\section*{Response of the bonding-front speed to wafer, adhesion and gas}

\subsection*{Statement}

Two wafers bond along a straight front that advances at constant speed $V$ and drives out the gas between them. Under the premises below,
\begin{equation}\label{eq:law}
V=C\,\frac{W^{5/4}H^{1/2}}{12\,\mu\,D^{1/4}},\qquad C=\left(\frac{4}{35}\right)^{1/4}=0.581.
\end{equation}
Here $W$ is the work of adhesion per unit bonded area and $\mu$ is the gas viscosity. The length $H$ is an inner cutoff, the smallest gap in which viscous loss is counted. The stiffness $D$ against opening of the gap combines those of the two wafers:
\begin{equation}\label{eq:D}
\frac1D=\frac1{D_1}+\frac1{D_2},\qquad D_i=\frac{E_it_i^3}{12(1-\nu_i^2)},
\end{equation}
with Young's modulus $E_i$, Poisson ratio $\nu_i$ and thickness $t_i$. The premises are:
\begin{enumerate}
\item The wafers are thin linear plates without inertia, weight or membrane tension. They extend indefinitely ahead of the front and carry no force or moment far from it.
\item Where the gap $h$ exceeds $H$, the plates are loaded by the overpressure $p$ of an incompressible Newtonian gas in lubrication flow without slip. No gas is left behind the front.
\item The strip $h<H$ advances without change of shape and without loss, so it passes the adhesion power $WV$ per unit length of front to the region $h>H$.
\item For $h\ge H$ the gap is the power-law solution of the equations of motion. This premise fixes $C$.
\end{enumerate}
The gap is then the wedge $h=H(x/\ell)^{5/3}$, with $x$ measured from its extrapolated apex, and Eq.~\eqref{eq:law} is equivalent to the pair
\begin{equation}\label{eq:pair}
W=\frac{18\,\mu V\ell}{H},\qquad \ell=\left(\frac{140\,DH^2}{81\,W}\right)^{1/4}.
\end{equation}
The first relation balances adhesion against a drag proportional to $\ell/H$. The second makes the wedge length $\ell$ larger for stiffer plates and weaker adhesion.

\subsection*{Question}

Two fused-silica wafers in air are represented by a model, to which all numbers below belong. The plates are 500 $\mu$m thick, with assumed values $E=70$ GPa, $\nu=0.2$ and $W=0.02$ J/m$^2$. The gas, at temperature $T=300$ K and ambient pressure $p_0=100$ kPa, consists of dilute hard spheres of mass $m=29$ amu and assumed diameter $d=0.37$ nm. Its mean free path and its viscosity, in the first Chapman--Enskog approximation, are
\begin{equation}\label{eq:gas}
\lambda=\frac{k_BT}{\sqrt2\,\pi d^2p_0},\qquad \mu=\frac{5}{16\,d^2}\sqrt{\frac{mk_BT}{\pi}},
\end{equation}
where $k_B$ is Boltzmann's constant. The cutoff is assumed to be $H=6\lambda$, the gap at which a slip length $\lambda$ on both walls would double the Poiseuille flux through the factor $1+6\lambda/h$.

In which direction, and by how much, does $V$ change in each of the following cases, all other inputs being held fixed?
\begin{enumerate}
\item[(a)] The work of adhesion is halved.
\item[(b)] Both wafers are thinned to half their thickness.
\item[(c)] One wafer is thinned to half its thickness.
\item[(d)] One wafer is held flat by a rigid chuck.
\item[(e)] The ambient pressure is halved.
\item[(f)] The temperature is raised to 360 K.
\item[(g)] The gas is replaced by a light one of mass $m_g=4$ amu and assumed diameter $d_g=0.22$ nm.
\end{enumerate}

\subsection*{Prediction by reasoning}

\textbf{(a) Slower.} In Eq.~\eqref{eq:pair} the driving force is halved. The weaker adhesion also bends the plates less sharply, so the wedge lengthens by $2^{1/4}$ and the drag at a given speed rises. Both effects slow the front, together by the factor $2^{-5/4}$.

\textbf{(b) Faster.} The stiffness falls to one eighth. The wedge shortens by the factor $8^{-1/4}$, the gas is squeezed through a shorter narrow passage, and $V$ rises by $2^{3/4}$.

\textbf{(c) Faster, by less than in (b).} The compliances add in Eq.~\eqref{eq:D}. In units of the compliance of one original wafer, $1/D$ goes from $1+1$ to $1+8$, so $V$ rises by $(9/2)^{1/4}$.

\textbf{(d) Slower.} The held wafer contributes no compliance. Hence $D$ doubles, the wedge lengthens, and $V$ is multiplied by $2^{-1/4}$.

\textbf{(e) Faster.} The viscosity in Eq.~\eqref{eq:gas} does not contain the pressure, but $H$ doubles. Since $\ell$ grows as $H^{1/2}$, the drag factor $\ell/H$ falls and $V$ rises by $\sqrt2$.

\textbf{(f) Unchanged.} Heating raises the viscosity as $T^{1/2}$, which slows the front. At fixed pressure it also widens the cutoff as $T$, which speeds the front up as $T^{1/2}$. The two cancel, and the gas enters Eq.~\eqref{eq:law} through a combination free of $T$:
\begin{equation}\label{eq:comb}
\frac{H^{1/2}}{\mu}=\frac{16\,d}{5}\left(\frac{3\sqrt2}{m\,p_0}\right)^{1/2}.
\end{equation}

\textbf{(g) Faster.} By Eq.~\eqref{eq:comb} the speed is multiplied by $(d_g/d)(m/m_g)^{1/2}$. Smaller molecules slow the front, because $\mu\propto d^{-2}$ outweighs $H^{1/2}\propto d^{-1}$, while lighter ones speed it up. The mass prevails, since $(m/m_g)^{1/2}=2.69$ exceeds $d/d_g=1.68$.

\subsection*{Calculation}

For the reference state, marked by the subscript r, Eqs.~\eqref{eq:D} and \eqref{eq:gas} give $D_{\mathrm r}=0.380$ N\,m, $H_{\mathrm r}=409$ nm and $\mu_{\mathrm r}=18.2$ $\mu$Pa\,s. Equation~\eqref{eq:law} then gives $V_{\mathrm r}=16.3$ mm/s. Recomputing $D$, $H$, $\mu$, $\ell$ and $V$ for each change yields the table.

\begin{center}
\begin{tabular}{lcccccc}
\hline
Case & $D/D_{\mathrm r}$ & $H/H_{\mathrm r}$ & $\mu/\mu_{\mathrm r}$ & $\ell$ (mm) & $V$ (mm/s) & $V/V_{\mathrm r}$\\
\hline
reference & 1 & 1 & 1 & 1.53 & 16.3 & 1\\
(a) half adhesion & 1 & 1 & 1 & 1.82 & 6.86 & 0.420\\
(b) both thinned & 0.125 & 1 & 1 & 0.910 & 27.4 & 1.682\\
(c) one thinned & 0.222 & 1 & 1 & 1.05 & 23.8 & 1.456\\
(d) rigid chuck & 2 & 1 & 1 & 1.82 & 13.7 & 0.841\\
(e) half pressure & 1 & 2 & 1 & 2.16 & 23.1 & 1.414\\
(f) heated & 1 & 1.20 & 1.10 & 1.68 & 16.3 & 1.000\\
(g) light gas & 1 & 2.83 & 1.05 & 2.57 & 26.1 & 1.601\\
\hline
\end{tabular}
\end{center}

The last column reproduces each predicted factor, and $C$ cancels from all of its entries. In (g) the viscosity taken alone would give the wrong sign: the light gas is 5.0\% more viscous, yet the front is 60\% faster.

The exponents also show how one change offsets another. The speed lost in (a) is recovered by multiplying the pressure by $2^{-5/2}$, to 17.7 kPa, or both thicknesses by $2^{-5/3}$, to 157 $\mu$m.

The line for half adhesion crosses the reference speed $V_{\mathrm r}$ at 17.7 kPa in the figure, which shows $V$ against ambient pressure for the reference wafers and for cases (a), (b) and (d), all in air at 300 K. On the logarithmic axes every line has the slope $-1/2$, because the pressure enters only through the cutoff $H$. A change of adhesion or stiffness shifts the line by the factor in the last column of the table, the same at every pressure.

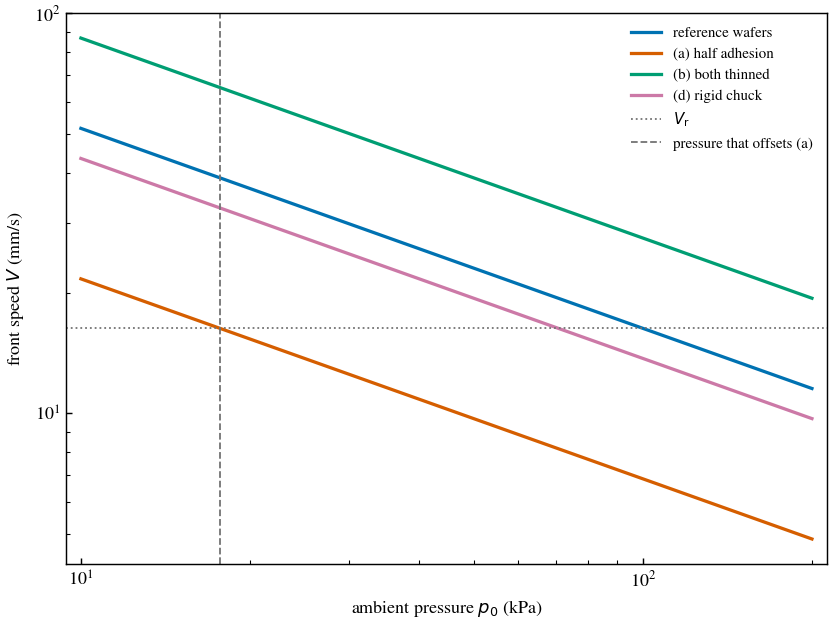

\subsection*{Proof of the law}

Let $x$ increase in the direction of advance in the frame of the front, and let primes denote $\partial/\partial x$. Each wafer deflects away from the other by $w_i$, with $D_iw_i''''=p$. The gap $h=w_1+w_2$ therefore obeys $Dh''''=p$, with $D$ from Eq.~\eqref{eq:D}, and by premise 1 both wafers carry the bending moment $Dh''$.

The gas flux per unit length of front, relative to the wafers, is $q=-h^3p'/(12\mu)$. At a point fixed on the wafers the gap changes at the rate $-Vh'$, so conservation of volume makes $q-Vh$ constant. The constant is zero because no gas is left behind. Thus $p'=-12\mu V/h^2$, and
\begin{equation}\label{eq:ode}
D\,h^{(5)}=-\frac{12\mu V}{h^2}.
\end{equation}
Multiplication by $h$ turns this into
\begin{equation}\label{eq:G}
G'=-\frac{12\mu V}{h},\qquad G=D\left(hh''''-h'h'''+\tfrac12h''^2\right).
\end{equation}
The product $VG$ is the power per unit length crossing a section that moves with the front. The pressure contributes $pq=VDhh''''$, the shear force $-VDh'h'''$ and the moment $VDh''^2$, while the section overtakes bending energy at the rate $\tfrac12VDh''^2$, which is subtracted. Premise 3 therefore sets $G=W$ at the point $x=\ell$ where $h=H$. For a profile whose $G$ vanishes far ahead, integration gives
\begin{equation}\label{eq:balance}
W=12\mu V\int_\ell^\infty\frac{dx}{h}.
\end{equation}

Put $h=Hf(\xi)$ with $\xi=x/L$ and $L=[DH^3/(12\mu V)]^{1/5}$. Equation~\eqref{eq:ode} becomes $f^2f^{(5)}=-1$, which contains no parameter, and Eq.~\eqref{eq:balance} becomes
\begin{equation}\label{eq:scaled}
W=J\,(12\mu V)^{4/5}D^{1/5}H^{-2/5},\qquad J=\int_{\xi_H}^\infty\frac{d\xi}{f},
\end{equation}
where $f(\xi_H)=1$. Solving for $V$ gives the form of Eq.~\eqref{eq:law} with $C=J^{-5/4}$, so the scaled profile affects the prefactor and leaves the exponents unchanged.

For the power law $f=a\xi^n$, constancy of $f^2f^{(5)}$ requires $n=5/3$. The fifth derivative brings the factor $-280/243$, so $a^3=243/280$. Then $\xi_H=(280/243)^{1/5}$ and $J=\tfrac32\xi_H=(35/4)^{1/5}$, which gives $C=(4/35)^{1/4}$.

With $h=H(x/\ell)^{5/3}$, the integral in Eq.~\eqref{eq:balance} equals $3\ell/(2H)$, which is the first relation of Eq.~\eqref{eq:pair}. Substituting the same profile in Eq.~\eqref{eq:G} gives
\begin{equation}
G=\frac{140\,DH^2}{81\,\ell^4}\left(\frac{\ell}{x}\right)^{2/3}.
\end{equation}
This vanishes far ahead, as Eq.~\eqref{eq:balance} requires, and $G(\ell)=W$ is the second relation of Eq.~\eqref{eq:pair}.